# Variational principle for the adiabatic gauge potential

## Statement

**Premises and conventions.** The Hamiltonian $H(\lambda)$ is a Hermitian matrix on a finite-dimensional space. It is continuously differentiable in a dimensionless real parameter $\lambda$. A prime denotes $d/d\lambda$ and a dot denotes $d/dt$. For each Hermitian $A$, which then has the dimension of an action, define

$$G(A)=H'+\frac{i}{\hbar}[A,H],\qquad S(A)=\mathrm{Tr}\,G(A)^2. \tag{1}$$

**(a) Variational principle.** At fixed $\lambda$, a Hermitian $A$ minimises $S$ over all Hermitian matrices if and only if

$$[H,G(A)]=0. \tag{2}$$

Minimisers exist, and two of them differ by a matrix that commutes with $H$.

**(b) Transport.** Let the spectrum of $H(\lambda)$ be non-degenerate throughout the ramp, and let $A_*(\lambda)$ be a minimiser that depends continuously on $\lambda$. Evolution under

$$H_{\rm CD}=H+\dot\lambda A_* \tag{3}$$

then carries each eigenstate of the initial $H$ into the corresponding eigenstate of the instantaneous $H$, up to a phase.

**(c) One-parameter ansatz for a spin chain.** Let $N$ spins be joined by $M$ nearest-neighbour bonds, with each pair joined at most once, and let

$$H=J\sum_{\langle jk\rangle}\sigma^z_j\sigma^z_k+\sum_{j=1}^N\left(Z\sigma^z_j+X\sigma^x_j\right). \tag{4}$$

Here $\sigma$ denotes Pauli matrices, $J$ is a fixed real energy, and $Z(\lambda)$ and $X(\lambda)$ are real energies that do not vanish together. Within the family $A=\alpha\sum_j\sigma^y_j$ with real $\alpha$, the action $S$ has one minimum, at

$$\boxed{\;\alpha=\frac{\hbar}{2}\,\frac{ZX'-XZ'}{Z^2+X^2+2(M/N)J^2}\;} \tag{5}$$

A closed ring with $N\ge3$ has $M=N$, so the last term of the denominator is $2J^2$. An open chain has $M=N-1$. For two spins the last term is therefore $J^2$.

## Proof of the variational principle

**Step 1: expand the action.** Let $B$ be Hermitian. Since $G$ depends on $A$ through a commutator,

$$G(A+B)=G(A)+\frac{i}{\hbar}[B,H].$$

Squaring and taking the trace gives, with $G=G(A)$,

$$S(A+B)=S(A)+\frac{2i}{\hbar}\mathrm{Tr}\big(G[B,H]\big)+\mathrm{Tr}\Big(\frac{i}{\hbar}[B,H]\Big)^2 .$$

Cyclic invariance of the trace moves $B$ out of the commutator:

$$\mathrm{Tr}(GBH)-\mathrm{Tr}(GHB)=\mathrm{Tr}(BHG)-\mathrm{Tr}(BGH)=\mathrm{Tr}\big(B[H,G]\big).$$

Hence

$$S(A+B)=S(A)+\frac{2i}{\hbar}\mathrm{Tr}\big(B[H,G]\big)+\mathrm{Tr}\Big(\frac{i}{\hbar}[B,H]\Big)^2. \tag{6}$$

**Step 2: condition (2) is sufficient.** The commutator of two Hermitian matrices is anti-Hermitian, so $i[B,H]/\hbar$ is Hermitian. The trace of its square is a sum of squared moduli and is not negative. If $[H,G]=0$, the linear term in (6) vanishes and $S(A+B)\ge S(A)$ for every $B$.

**Step 3: condition (2) is necessary.** Put $K=i[H,G]$, which is Hermitian, and choose $B=\varepsilon K$ with real $\varepsilon$. Because $[H,G]=-iK$, the linear term in (6) equals

$$\frac{2i}{\hbar}\,\varepsilon\,(-i)\,\mathrm{Tr}K^2=\frac{2\varepsilon}{\hbar}\,\mathrm{Tr}K^2 .$$

The remaining term is proportional to $\varepsilon^2$. If $K\neq0$, a sufficiently small negative $\varepsilon$ lowers $S$, so $A$ is not a minimiser. A minimiser therefore has $K=0$, which is (2).

**Step 4: existence and freedom.** Let $P_n$ project onto the eigenspace of $H$ with eigenvalue $E_n$, where different labels denote different eigenvalues. Multiplying $G$ by projectors on both sides gives

$$P_mGP_n=P_mH'P_n+\frac{i}{\hbar}(E_n-E_m)P_mAP_n .$$

A matrix commutes with $H$ if and only if its blocks with $m\ne n$ vanish. Condition (2) is thus equivalent to

$$P_mAP_n=i\hbar\,\frac{P_mH'P_n}{E_n-E_m}\qquad(m\neq n). \tag{7}$$

The adjoint of the right-hand side is

$$-i\hbar\,\frac{P_nH'P_m}{E_n-E_m}=i\hbar\,\frac{P_nH'P_m}{E_m-E_n},$$

which is the same expression with $m$ and $n$ exchanged. The blocks (7) therefore assemble into a Hermitian matrix, and a minimiser exists. The blocks $P_nAP_n$ do not enter $G$ and stay free. They form the part of $A$ that commutes with $H$. This completes (a).

**Step 5: what a restricted search minimises.** Let $A_*$ be a minimiser and let $A$ be any other Hermitian matrix. Setting $B=A-A_*$ in (6), with expansion point $A_*$, removes the linear term. In an orthonormal eigenbasis of $H$, $[B,H]_{mn}=B_{mn}(E_n-E_m)$, so

$$S(A)-S(A_*)=\frac{1}{\hbar^2}\sum_{m,n}(E_m-E_n)^2\,\big|(A-A_*)_{mn}\big|^2. \tag{8}$$

A search within a family of matrices thus finds the best fit to $A_*$ in which each matrix element is weighted by its squared energy gap. The weighting can be evaluated without diagonalising $H$, because (1) contains $H$, $H'$ and a commutator.

## Proof of the transport property

Under the premises of (b), differentiable normalised eigenvectors $|n(\lambda)\rangle$ can be chosen. Differentiate $H|n\rangle=E_n|n\rangle$ and project onto $\langle m|$ with $m\ne n$:

$$\langle m|H'|n\rangle+E_m\langle m|n'\rangle=E_n\langle m|n'\rangle .$$

Therefore

$$\langle m|n'\rangle=\frac{\langle m|H'|n\rangle}{E_n-E_m}.$$

Comparison with (7) gives $\langle m|A_*|n\rangle=i\hbar\langle m|n'\rangle$. With $a_n=\langle n|A_*|n\rangle$, summing over all components yields

$$A_*|n\rangle=a_n|n\rangle+i\hbar\big(|n'\rangle-|n\rangle\langle n|n'\rangle\big). \tag{9}$$

Insert $|\psi\rangle=c(t)|n(\lambda(t))\rangle$ into $i\hbar|\dot\psi\rangle=H_{\rm CD}|\psi\rangle$. The left side is $i\hbar\dot c|n\rangle+i\hbar c\dot\lambda|n'\rangle$. By (9), the right side contains the same term $i\hbar c\dot\lambda|n'\rangle$. It cancels, and the equation reduces to

$$i\hbar\dot c=\big(E_n+\dot\lambda a_n-i\hbar\dot\lambda\langle n|n'\rangle\big)c .$$

Normalisation gives $\langle n|n'\rangle+\langle n'|n\rangle=0$, so $\langle n|n'\rangle$ is imaginary and the bracket is real. A solution $c(t)$ with constant modulus exists, and the state stays in the $n$th eigenstate. This proves (b) for any ramp duration.

## Proof of the chain formula

**Step 1: the commutators.** The Pauli matrices obey

$$[\sigma^y,\sigma^z]=2i\sigma^x,\qquad[\sigma^y,\sigma^x]=-2i\sigma^z,$$

and matrices on different sites commute. With $A=\alpha\sum_j\sigma_j^y$, the three parts of (4) contribute

$$\frac{i}{\hbar}\Big[A,Z\sum_j\sigma^z_j\Big]=-\frac{2\alpha Z}{\hbar}\sum_j\sigma^x_j,$$

$$\frac{i}{\hbar}\Big[A,X\sum_j\sigma^x_j\Big]=+\frac{2\alpha X}{\hbar}\sum_j\sigma^z_j,$$

$$\frac{i}{\hbar}\Big[A,J\sum_{\langle jk\rangle}\sigma^z_j\sigma^z_k\Big]=-\frac{2\alpha J}{\hbar}\sum_{\langle jk\rangle}\big(\sigma^x_j\sigma^z_k+\sigma^z_j\sigma^x_k\big).$$

In the last line either factor of a bond can be rotated, which produces two terms per bond.

**Step 2: collect $G$.** Since $J'=0$, $H'=\sum_j(Z'\sigma^z_j+X'\sigma^x_j)$. With the abbreviation $a=2\alpha/\hbar$,

$$G=\sum_j\big[(X'-aZ)\sigma^x_j+(Z'+aX)\sigma^z_j\big]-aJ\sum_{\langle jk\rangle}\big(\sigma^x_j\sigma^z_k+\sigma^z_j\sigma^x_k\big). \tag{10}$$

**Step 3: take the trace.** A product of Pauli matrices on different sites squares to the identity, whose trace is $2^N$. The product of two different such strings contains a Pauli matrix on at least one site and has zero trace. The strings in (10) are all different because each pair is joined at most once. Cross terms therefore vanish, and

$$\frac{S}{2^N}=N\big[(X'-aZ)^2+(Z'+aX)^2\big]+2Ma^2J^2. \tag{11}$$

**Step 4: minimise.** The derivative of (11) with respect to $a$ vanishes when

$$-N Z(X'-aZ)+N X(Z'+aX)+2MaJ^2=0,$$

that is, when

$$a\big[N(Z^2+X^2)+2MJ^2\big]=N(ZX'-XZ').$$

The coefficient of $a^2$ in (11) is the bracket on the left, which is positive because $Z$ and $X$ do not vanish together. The stationary point is the one minimum. Dividing by $N$ and using $\alpha=\hbar a/2$ gives (5).

**Step 5: uncoupled spins.** For $J=0$, (5) gives $a=(ZX'-XZ')/(Z^2+X^2)$. Then

$$X'-aZ=X\,\frac{XX'+ZZ'}{Z^2+X^2},\qquad Z'+aX=Z\,\frac{XX'+ZZ'}{Z^2+X^2}.$$

Thus $G$ is a multiple of $H$ and satisfies (2). For uncoupled spins, the ansatz contains a minimiser over all Hermitian matrices.

## Numerical illustration: two spins in a silicon double dot

**Model.** A model silicon double quantum dot holds one electron spin in each dot. In a frame rotating with the two microwave drives, its Hamiltonian is taken to be (4) with $N=2$ and $M=1$. Here $Z$ is set by the common detuning, $X$ by the in-phase drive, and a $\sigma^y$ term by the drive in quadrature. The ramp turns a field of constant magnitude $\Omega>0$ from $z$ to $x$:

$$Z=\Omega\cos\lambda,\qquad X=\Omega\sin\lambda,\qquad 0\le\lambda\le\frac{\pi}{2},\qquad\dot\lambda=\frac{\pi}{2\tau}.$$

The assumed parameters are $\Omega/h$ = 2 × 10⁶ s$^{-1}$, $J/h$ = 5 × 10⁵ s$^{-1}$ and the ramp duration $\tau$ = 2 × 10⁻⁷ s. They satisfy $0<J<\Omega$.

**Spectrum.** $H$ is symmetric under exchange of the spins, so a symmetric initial state stays in the three-dimensional triplet space. In the basis $|\uparrow\uparrow\rangle$, $(|\uparrow\downarrow\rangle+|\downarrow\uparrow\rangle)/\sqrt2$, $|\downarrow\downarrow\rangle$, $H$ is tridiagonal with off-diagonal elements $\sqrt2X$. For $X\ne0$ such a matrix has no degenerate eigenvalue, because the first component of an eigenvector determines the others. At $X=0$ the energies $J+2\Omega$, $-J$ and $J-2\Omega$ are distinct for $0<J<\Omega$. The premise of (b) therefore holds in the triplet space.

**Control field.** For this ramp $ZX'-XZ'=\Omega^2$, and (5) becomes independent of $\lambda$:

$$\alpha=\frac{\hbar}{2}\,\frac{\Omega^2}{\Omega^2+J^2}. \tag{12}$$

The model gives $\alpha/\hbar$ = 0.471. The added term is $Y(\sigma^y_1+\sigma^y_2)$ with $Y=\dot\lambda\alpha$. Its amplitude is $Y/h$ = 5.88 × 10⁵ s$^{-1}$, constant during the ramp and smaller than $\Omega/h$.

**Reduction of the action.** For this ramp, (11) reads $S/4=2\Omega^2(1-a)^2+2a^2J^2$. Inserting $a=\Omega^2/(\Omega^2+J^2)$ gives

$$\frac{S(\alpha)}{S(0)}=\frac{J^2}{\Omega^2+J^2}. \tag{13}$$

The fraction of the action that remains is 0.0588 at every point of the ramp.

**Comparison with an unrestricted minimiser.** At $\lambda=0$, spin $j$ sees the field $\Omega+J\sigma^z_k$ along $z$, where $k$ is the other spin. The matrix

$$A_*=\frac{\hbar}{2}\sum_j\sigma^y_j\,\frac{\Omega}{\Omega+J\sigma^z_k}$$

gives $i[A_*,H]/\hbar=-\Omega(\sigma^x_1+\sigma^x_2)=-H'$. Hence $G(A_*)=0$, and $A_*$ is a minimiser with $S=0$. Its coefficient of $\sigma^y_j$ depends on the neighbour:

$$t_\uparrow=\frac{\hbar}{2}\frac{\Omega}{\Omega+J},\qquad t_\downarrow=\frac{\hbar}{2}\frac{\Omega}{\Omega-J}.$$

In the model, $t_\uparrow/\hbar$ = 0.400 and $t_\downarrow/\hbar$ = 0.667. The single coefficient $\alpha$ lies between them. The corresponding energy gaps are $2(\Omega+J)$ and $2(\Omega-J)$, so the weighted fit (8) gives

$$\alpha=\frac{(\Omega+J)^2t_\uparrow+(\Omega-J)^2t_\downarrow}{(\Omega+J)^2+(\Omega-J)^2}=\frac{\hbar}{2}\,\frac{\Omega^2}{\Omega^2+J^2},$$

in agreement with (12). The unweighted mean of the two coefficients, 0.533 in units of $\hbar$, is larger than $\alpha/\hbar$: the variational principle gives more weight to the transition with the larger gap.

The coupling $J/h$ is varied in the plot at fixed $\Omega/h$ = 2 × 10⁶ s$^{-1}$, and the curves show $t_\uparrow$, $t_\downarrow$, their unweighted mean and $\alpha$ at $\lambda=0$. All four coincide at $J=0$, where the ansatz contains an unrestricted minimiser. As $J$ grows, the two exact coefficients separate and their mean rises, while $\alpha$ falls and stays closer to $t_\uparrow$, the coefficient of the transition with the larger gap.

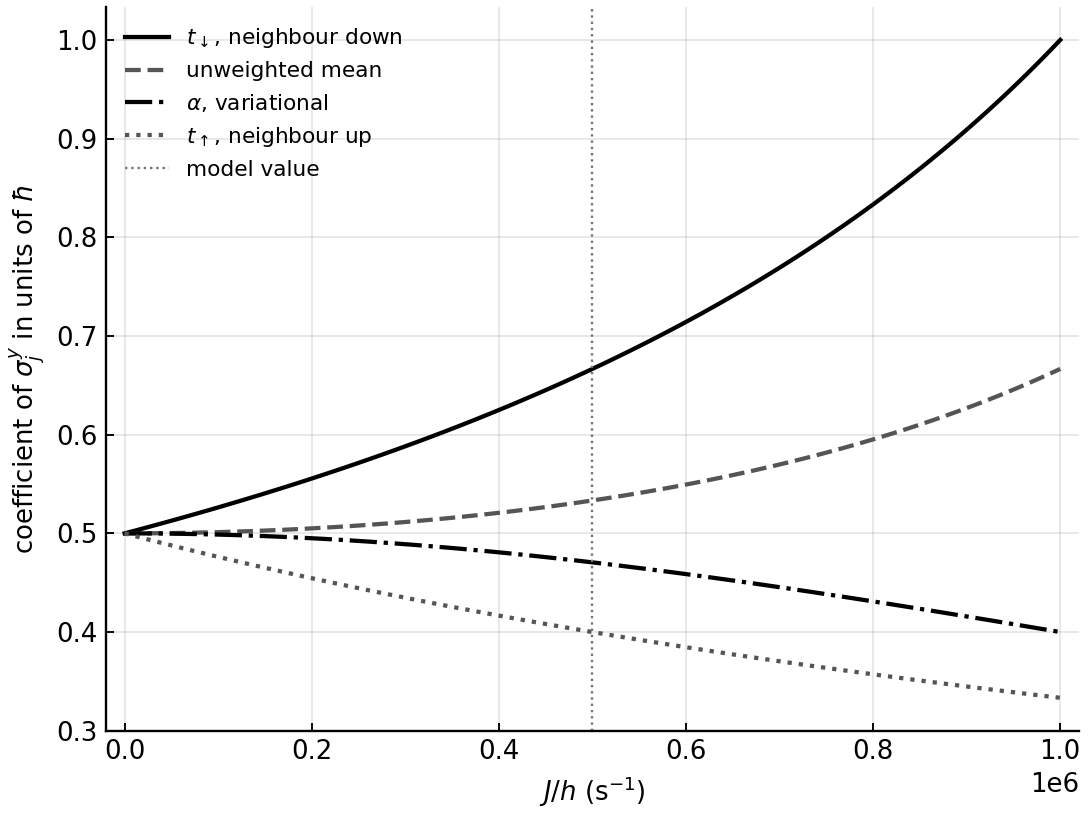

